# Two bond wires that warm each other

**Student:** You claim that heating can at most halve the current imbalance between two parallel bond wires. I don't believe the factor of two. The wires sit on the same power die, so each one warms the other.

**Lecturer:** Then let us find where the claim uses thermal separation. Take two metal bond wires in steady state with a common voltage $V$ across them. Wire $i$ has resistance
$$R_i=R_{0i}(1+a u_i),\qquad a>0,$$
where $u_i$ is its mean temperature rise above a fixed reference and $R_{0i}$ is its resistance at that reference. The wires differ in $R_{0i}$ alone. I write $\Delta$ for wire 1 minus wire 2, and symbols without an index for averages over the two. The mismatch is $d=\Delta R_0/R_0$, and I keep first order in $d$.

**Student:** And the current mismatch?

**Lecturer:** Call the hot resistance mismatch $r=\Delta R/R$. Since $I_i=V/R_i$ and the power is $P_i=V^2/R_i$, both respond in the same way:
$$\frac{\Delta I}{I}=\frac{\Delta P}{P}=-r.$$
With $w=au$, the resistance law gives
$$r=d+\frac{a\,\Delta u}{1+w}.$$
So far nothing has been said about heat flow.

**Student:** So separation enters through $\Delta u$.

**Lecturer:** Exactly there. For separate wires with equal thermal resistance, $u_i=R_tP_i$. Hence $\Delta u/u=\Delta P/P=-r$, and
$$r=d-\frac{w}{1+w}\,r\quad\Rightarrow\quad \frac{\Delta I}{I}=-S_0d,\qquad S_0=\frac{1+w}{1+2w}=\frac12+\frac{1}{2(1+2w)}.$$
The last form shows that $S_0$ stays above $1/2$ and approaches it as $w\to\infty$. That is the factor of two.

**Student:** It rests on the relative difference in temperature rise being as large as the relative difference in power. If my wires share part of their heat path, that fails.

**Lecturer:** It does. Let the heat of each wire cross its own thermal resistance $R_o$ and then a resistance $R_s$ that carries the heat of both:
$$u_1=R_oP_1+R_s(P_1+P_2),\qquad u_2=R_oP_2+R_s(P_1+P_2).$$
Set $R_t=R_o+R_s$, the rise of a wire per watt of its own power, and $m=R_s/R_t$, so that $0\le m<1$. The average and the difference are then
$$u=R_t(1+m)P,\qquad \Delta u=R_t(1-m)\,\Delta P.$$

**Student:** The shared part adds to the average and drops out of the difference, because $R_t(1-m)$ is just $R_o$.

**Lecturer:** Yes. Heat in the shared part raises both resistances without favouring either wire. Dividing the two relations,
$$\frac{\Delta u}{u}=-\frac{1-m}{1+m}\,r.$$
Put this into the equation for $r$:
$$r\left[1+\frac{1-m}{1+m}\,\frac{w}{1+w}\right]=d.$$
Multiplying by $1+w$ and using $1+\frac{1-m}{1+m}=\frac{2}{1+m}$ gives
$$\frac{\Delta I}{I}=-S\,d,\qquad S=\frac{1+w}{1+\dfrac{2w}{1+m}}=\frac{(1+m)(1+w)}{1+m+2w}.$$

**Student:** At $m=0$ that is your old result. What is the first correction?

**Lecturer:** Differentiate with respect to $m$ at $m=0$, holding the average rise and therefore $w$ fixed:
$$S\simeq S_0+\frac{2w(1+w)}{(1+2w)^2}\,m.$$
The correction is positive, so coupling leaves more imbalance.

**Student:** You dropped higher powers of $m$. How do I know they don't undo it?

**Lecturer:** Subtract the closed forms:
$$S-S_0=\frac{2w(1+w)\,m}{(1+2w)(1+m+2w)}.$$
This is positive for every $m>0$ and $w>0$. The linear term exceeds it by the fraction $m/(1+2w)$.

**Student:** Then does the limit of one half survive?

**Lecturer:** As a lower bound, yes, but coupled wires cannot approach it. At fixed $m$,
$$\frac{\partial S}{\partial w}=-\frac{(1-m)(1+m)}{(1+m+2w)^2}<0,\qquad \lim_{w\to\infty}S=\frac{1+m}{2}.$$
So $S$ falls towards $(1+m)/2$ and stays above it. As $m\to1$ at fixed $w$, $S\to1$ and the balancing disappears.

Compared with separate wires, $m=0$, coupled wires with $m=1/4$, $1/2$ and $3/4$ have the larger factor $S$ at every $w$ in the plot. All four curves start close to 1 at weak heating, and each levels off at its own limit $(1+m)/2$. Only the curve for separate wires comes down to one half.

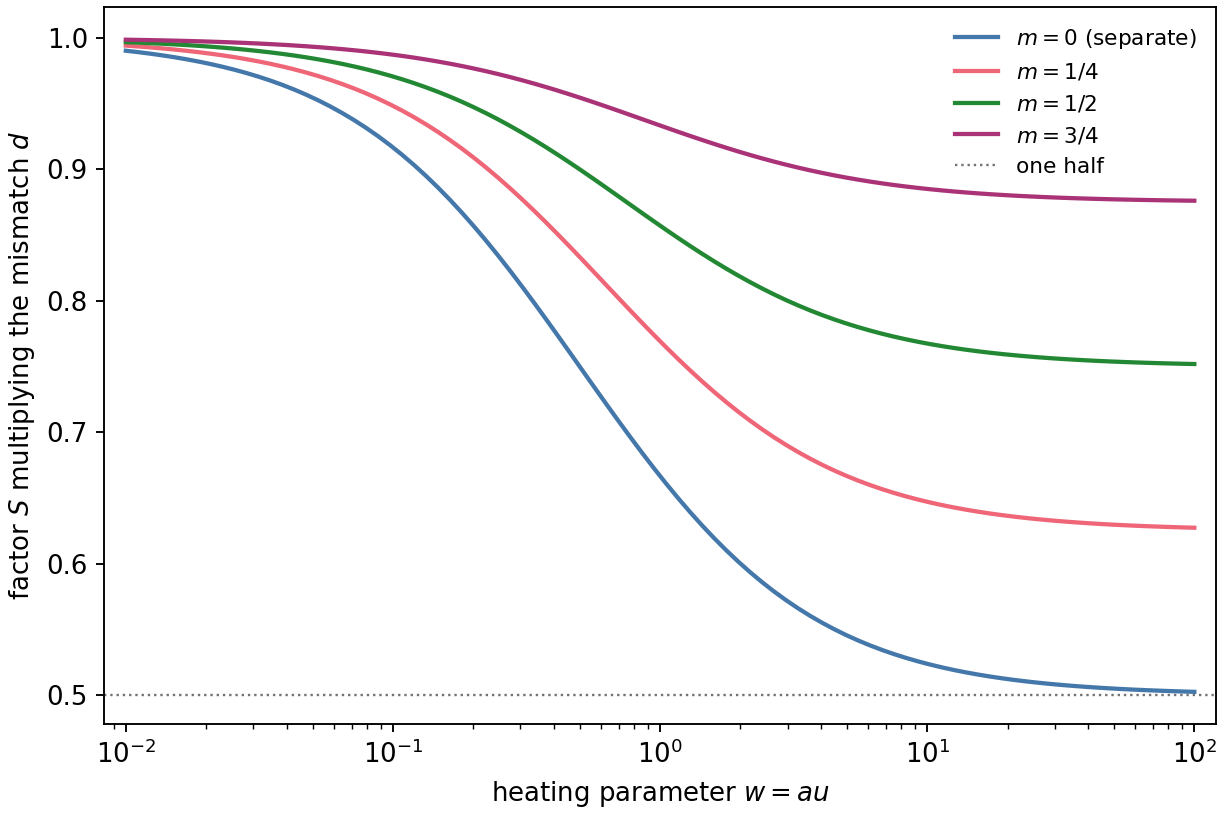

**Student:** Put numbers on it. Otherwise I'll say the correction is academic.

**Lecturer:** Take a model pair of metal bond wires on a power die. I assume $a=$ 0.004 K$^{-1}$, an own resistance $R_o=$ 40 K/W and a shared resistance $R_s=$ 10 K/W. The average rise is given as 100 K and the mismatch as $d=$ 4 %. The results belong to this model.

**Student:** So $w=$ 0.40 and $m=$ 0.20, with 1.67 W in each wire on average.

**Lecturer:** Right. Here are the magnitudes of the current mismatch, the three heated cases at the same average rise:

| Treatment | Factor multiplying $d$ | Current mismatch (%) |
|---|---:|---:|
| No heating | 1 | 4 |
| Separate wires | 0.778 | 3.11 |
| Coupled, first order in $m$ | 0.847 | 3.39 |
| Coupled, closed form | 0.840 | 3.36 |

The first-order correction to the factor is 0.0691. The closed form gives 0.0622, which is 8 % of the separate-wire factor.

**Student:** That sounds modest.

**Lecturer:** Compare it with the benefit you wanted from heating. Separate wires remove a fraction $1-S_0=$ 0.222 of the original mismatch. Coupled wires remove $1-S=$ 0.160. Sharing the heat path therefore costs 28 % of the self-balancing. Even with $w\to\infty$, the factor for this pair would tend to 0.600, not to one half.

**Student:** One more objection. You compared at equal temperature rise. To get that rise without coupling, you need more power per wire. Suppose I keep the power and $R_t$ fixed instead, and switch off the mutual heating.

**Lecturer:** Then the fixed quantity is $z=aR_tP$, and coupling changes the rise to $w=(1+m)z$. Substitution gives
$$S=\frac{1+(1+m)z}{1+2z},\qquad S-\frac{1+z}{1+2z}=\frac{mz}{1+2z}.$$
In this comparison the correction is linear in $m$ with no higher terms. Here $z=$ 0.333, and the factor goes from 0.800 without mutual heating to 0.840 with it, an increase of 0.0400.

**Student:** So the size depends on what I hold fixed, but the sign doesn't. And the expansion in $d$? Four equations with a finite mismatch might say something else.

**Lecturer:** Solve them without that expansion. Fix the voltage at the value that gives the stated rise when $d=0$, then insert the full 4 % mismatch. The numerical solution has a current mismatch of magnitude 3.36 %, to be set beside 3.36 % from the closed form.

**Student:** Then I'd restate your claim. Heating can approach a halving of a small imbalance if the wires are thermally separate. If they share a fraction $m$ of their thermal resistance, the factor stays above $(1+m)/2$.

**Lecturer:** That is the result, with its assumption in view: the balancing comes from the temperature difference between the wires, and the shared heat path contributes nothing to that difference.